## Appendix: Optimum pipeline depth with hazards

### A.1 Quantities and conventions

A clocked processor executes a long sequence of operations. An operation here means one instruction on the path that the program finally takes. Instructions fetched on a wrongly predicted path are discarded and are not counted. The logic needed by one operation has total delay $D$ and is cut into $N$ stages separated by registers. All times are mean or worst-case delays in seconds, and a cycle is one clock period $T_c$. The quantity to be minimised is the mean time per operation,

$$
T(N)=T_c(N)\,C(N),
$$

where $C(N)$ is the mean number of cycles per operation. This product is the long-run elapsed time divided by the number of operations completed.

The derivation rests on the following premises.

1. **Divisible logic.** The logic can be cut at any point, and the delays $d_1,\dots,d_N$ of the stages add up to $D$, whatever the value of $N$.
2. **Fixed register timing.** Every register has the same clock-to-output delay $t_{cq}$ and setup time $t_{su}$. A capturing edge comes at most $t_{sk}$ early relative to the launching edge. These three times do not depend on $N$, and hold-time conditions are met.
3. **Single issue.** One operation enters the first stage per cycle unless a hazard prevents it. A predictor supplies a fetch address in every cycle.
4. **Branch hazards.** A fraction $b$ of the operations are branches, and a fraction $m$ of the branches are mispredicted. A mispredicted branch is resolved in some stage $k$. The mean of $k$ over the mispredicted branches is $\rho N$, with $0<\rho\le 1$. One further cycle carries the outcome to the fetch address. The long-run averages $b$, $m$ and $\rho$ exist and do not depend on $N$. Since $k\ge1$, the depths considered satisfy $\rho N\ge1$.
5. **No other stalls.** All other sources of delay cost no cycles. Section A.7 relaxes this premise.

The parameters $D$, $b$ and $m$ are positive, and so is the sum $t_{cq}+t_{su}+t_{sk}$.

### A.2 The clock period

Consider stage $i$. Its input register is clocked at time zero, so its data are available at $t_{cq}$ and reach the next register at $t_{cq}+d_i$. They must be stable for a time $t_{su}$ before the capturing edge, which can arrive as early as $T_c-t_{sk}$. Hence

$$
t_{cq}+d_i+t_{su}\le T_c-t_{sk}.
$$

With the register overhead defined as

$$
t_o=t_{cq}+t_{su}+t_{sk},
$$

the condition becomes $T_c\ge t_o+d_i$. It must hold for every stage, so the shortest permitted period is

$$
T_c=t_o+\max_i d_i .
$$

The largest of $N$ numbers is at least their mean. Since the stage delays add up to $D$, this gives $\max_i d_i\ge D/N$, with equality when all stage delays are equal. Premise 1 allows this equal division. The shortest clock period at depth $N$ is therefore

$$
T_c(N)=t_o+\frac{D}{N}.
$$

Deeper pipelining divides the logic delay, while the overhead $t_o$ remains in every cycle.

### A.3 The cycles lost to hazards

Let a branch enter stage 1 in cycle $c$. It occupies stage $k$ in cycle $c+k-1$. If stage $k$ finds that the prediction was wrong, cycle $c+k$ carries the corrected address to the fetch logic, and the correct next operation enters stage 1 in cycle $c+k+1$. With a correct prediction it would have entered in cycle $c+1$. The loss is the difference,

$$
(c+k+1)-(c+1)=k
$$

cycles.

Now number the operations $j=1,\dots,M$, and let $L_j$ be the number of cycles lost between the entries of operations $j$ and $j+1$. Thus $L_j=k$ if operation $j$ is a mispredicted branch resolved in stage $k$, and $L_j=0$ otherwise. If $c_j$ is the cycle in which operation $j$ enters stage 1, then

$$
c_1=1,\qquad c_{j+1}=c_j+1+L_j .
$$

Adding these relations from $j=1$ to $M-1$ gives

$$
c_M=M+\sum_{j=1}^{M-1}L_j .
$$

The last operation leaves stage $N$ at the end of cycle $c_M+N-1$. The whole sequence thus takes

$$
N+M-1+\sum_{j=1}^{M-1}L_j
$$

cycles. The losses add without overlap because the operation after a mispredicted branch enters the pipeline after the redirection is complete.

By premise 4, a fraction $bm$ of all operations causes a loss, and the mean loss per such event is $\rho N$. The long-run mean of $L_j$ is therefore

$$
bm\rho N=hN,\qquad h=bm\rho .
$$

The number $h$ is the hazard coefficient: the mean number of lost cycles per operation and per stage of depth. Dividing the total cycle count by $M$ and letting $M$ grow at fixed $N$ removes the contribution $(N-1)/M$ from filling the pipeline. What remains is

$$
C(N)=1+hN .
$$

### A.4 The minimum

Combining the clock period with the cycle count gives

$$
T(N)=\left(t_o+\frac{D}{N}\right)(1+hN).
$$

Multiplying out the brackets yields four terms:

$$
T(N)=t_o+hD+\frac{D}{N}+h t_o N .
$$

The first two do not depend on $N$. The third falls with depth because each cycle contains less logic. The fourth rises with depth because each lost cycle contains a full register overhead.

First let the formula for $T(N)$ be extended to every positive real $N$. Its minimum is the best real depth under premise 4 if it lies at $N\ge1/\rho$. The two varying terms can be written as a square plus a constant:

$$
\frac{D}{N}+h t_o N
=\left(\sqrt{\frac{D}{N}}-\sqrt{h t_o N}\right)^2+2\sqrt{h t_o D}.
$$

This follows by expanding the square, whose cross term is $-2\sqrt{(D/N)(h t_o N)}=-2\sqrt{h t_o D}$. The constant terms also form a square,

$$
t_o+hD+2\sqrt{h t_o D}=\left(\sqrt{t_o}+\sqrt{hD}\right)^2 .
$$

Hence

$$
T(N)=\left(\sqrt{t_o}+\sqrt{hD}\right)^2
+\left(\sqrt{\frac{D}{N}}-\sqrt{h t_o N}\right)^2 .
$$

The second square is never negative. It vanishes when $D/N=h t_o N$, that is, when $N^2=D/(h t_o)$. This equation has one positive solution, so the minimum over all positive real depths is unique:

$$
\boxed{\,N_0=\sqrt{\frac{D}{h t_o}},\qquad
T_0=T(N_0)=\left(\sqrt{t_o}+\sqrt{hD}\right)^2\,}
$$

The derivative confirms the direction of change on either side:

$$
\frac{dT}{dN}=h t_o-\frac{D}{N^2}.
$$

It is negative for $N<N_0$ and positive for $N>N_0$.

### A.5 The balance at the optimum

Define the dimensionless number

$$
s=\sqrt{\frac{hD}{t_o}} .
$$

Inserting $N_0$ into the two factors of $T$ gives

$$
\frac{D}{N_0}=\sqrt{h t_o D}=s\,t_o,
\qquad
hN_0=\sqrt{\frac{hD}{t_o}}=s .
$$

The clock period and cycle count at the optimum are therefore

$$
T_c(N_0)=t_o(1+s),\qquad C(N_0)=1+s,
$$

and their product is

$$
T_0=t_o(1+s)^2 .
$$

The ratio of logic delay to register overhead within a cycle thus equals the number of cycles lost per operation. This equality is the optimum condition $D/N=h t_o N$ divided by $t_o$.

The same form shows how the optimum responds to its parameters. Taking the logarithm of $T_0=(\sqrt{t_o}+\sqrt{hD})^2$ and differentiating gives

$$
\frac{\partial\ln T_0}{\partial\ln h}
=\frac{\partial\ln T_0}{\partial\ln D}
=\frac{s}{1+s},
\qquad
\frac{\partial\ln T_0}{\partial\ln t_o}=\frac{1}{1+s}.
$$

For $s<1$, a small relative reduction of the register overhead shortens $T_0$ more than an equal relative reduction of the hazard coefficient. For $s>1$ the order is reversed. In these derivatives the depth is readjusted to its optimum as the parameters change.

To find the penalty for another depth, set $N=xN_0$. The second square of Section A.4 becomes

$$
\left(\sqrt{\frac{s t_o}{x}}-\sqrt{s t_o x}\right)^2
=s t_o\left(\sqrt{x}-\frac{1}{\sqrt{x}}\right)^2 .
$$

Division by $T_0$ gives the relative excess

$$
\frac{T(xN_0)}{T_0}-1
=\frac{s}{(1+s)^2}\left(\sqrt{x}-\frac{1}{\sqrt{x}}\right)^2 .
$$

It is unchanged when $x$ is replaced by $1/x$, so halving and doubling the optimum depth cost the same. Moreover, $(1+s)^2-4s=(1-s)^2\ge0$, so the prefactor is at most $1/4$. For $1/2\le x\le2$, the squared bracket $x+1/x-2$ is at most $1/2$. Within a factor of two of $N_0$, the mean time therefore exceeds its minimum by at most one eighth.

### A.6 Whole numbers of stages

A pipeline has a whole number of stages, and by premise 4 this number is at least $1/\rho$. The change caused by one additional stage is

$$
T(N+1)-T(N)
=h t_o+D\left(\frac{1}{N+1}-\frac{1}{N}\right)
=h t_o-\frac{D}{N(N+1)} .
$$

This difference increases with $N$. An added stage shortens the mean time as long as $N(N+1)<D/(h t_o)=N_0^2$. The best whole number $N_*$ is therefore the smallest integer $N_*\ge1/\rho$ that satisfies

$$
N_*(N_*+1)\ge N_0^2 .
$$

If equality holds, $N_*$ and $N_*+1$ give the same minimum. Solving the quadratic equation $N(N+1)=N_0^2$ for its positive root, and rounding up both this root and the bound $1/\rho$, gives

$$
N_*=\max\left(\left\lceil\frac{1}{\rho}\right\rceil,\left\lceil\frac{\sqrt{1+4N_0^2}-1}{2}\right\rceil\right) .
$$

The upward rounding follows from the two inequalities, since $N(N+1)$ increases with $N$.

### A.7 Stalls that do not depend on depth

Suppose that each operation also loses on average $g\ge0$ cycles for reasons independent of $N$, and that these losses add to the branch losses. The cycle count is then $1+g+hN$, and

$$
T_g(N)=\left(t_o+\frac{D}{N}\right)(1+g+hN)
=(1+g)t_o+hD+\frac{(1+g)D}{N}+h t_o N .
$$

Completing the square as before gives

$$
T_g(N)=\left(\sqrt{(1+g)t_o}+\sqrt{hD}\right)^2
+\left(\sqrt{\frac{(1+g)D}{N}}-\sqrt{h t_o N}\right)^2 .
$$

The minimum over positive real depths now lies at

$$
N_g=\sqrt{\frac{(1+g)D}{h t_o}}=N_0\sqrt{1+g}.
$$

Depth-independent stalls thus move the optimum to a deeper pipeline. They multiply the clock period by a larger constant, which increases the gain from a shorter period, while the cost $h t_o$ of one more stage is unchanged. Setting $g=0$ recovers the result of Section A.4.

### A.8 Illustration: a branch-heavy integer processor

Consider a model single-issue integer processor that satisfies premises 1 to 5. All its parameters are assumed. The total logic delay is $D=$ 2400 ps. The register times are $t_{cq}=$ 40 ps, $t_{su}=$ 30 ps and $t_{sk}=$ 30 ps. The branch fraction is $b=$ 0.3, the mispredicted fraction of branches is $m=$ 0.15, and the mean relative resolving depth is $\rho=$ 0.8.

The register overhead is the sum of the three times, $t_o=$ 100 ps. The hazard coefficient is $h=bm\rho=$ 0.0360. These values give

- a balance number $s=\sqrt{hD/t_o}$ of 0.930,
- a continuous optimum depth $N_0=\sqrt{D/(h t_o)}$ of 25.8 stages,
- a minimum mean time $T_0=t_o(1+s)^2$ of 372.30 ps per operation.

The whole-number rule of Section A.6 selects $N_*=$ 26 stages. The table compares this depth with a shallower pipeline and with a deeper one.

| Stages $N$ | Clock period (ps) | Cycles per operation | Mean time per operation (ps) |
|---:|---:|---:|---:|
| 15 | 260.0 | 1.540 | 400.4 |
| 26 | 192.3 | 1.936 | 372.3 |
| 45 | 153.3 | 2.620 | 401.7 |

The deepest pipeline in the table has the shortest clock period, yet its mean time per operation is longer than that at $N_*$. Relative to $T_0$, the excess is 7.55 percent at 15 stages and 7.90 percent at 45 stages. Both depths lie within a factor of two of $N_0$, and both excesses are below the bound of one eighth. 

The mean time per operation $T(N)$ is plotted against the depth $N$, treated as continuous, together with its two varying terms $D/N$ and $h t_o N$, for fixed $D=$ 2400 ps, $t_o=$ 100 ps and $h=$ 0.0360. The falling and the rising term cross at $N_0$, and $T(N)$ has its minimum at the same depth. Around this minimum the curve is flat, and it climbs much more steeply towards very shallow pipelines than towards deep ones.

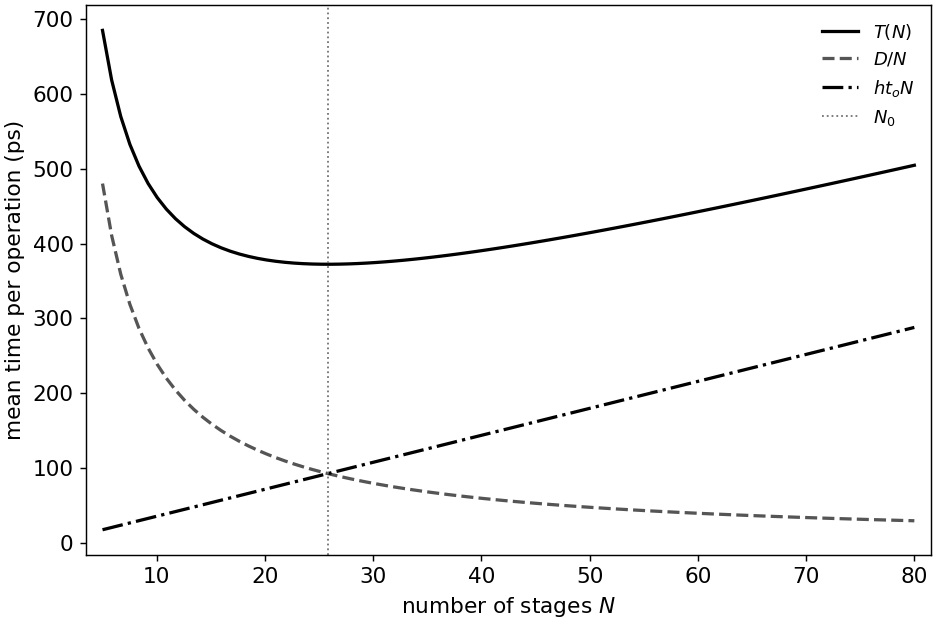

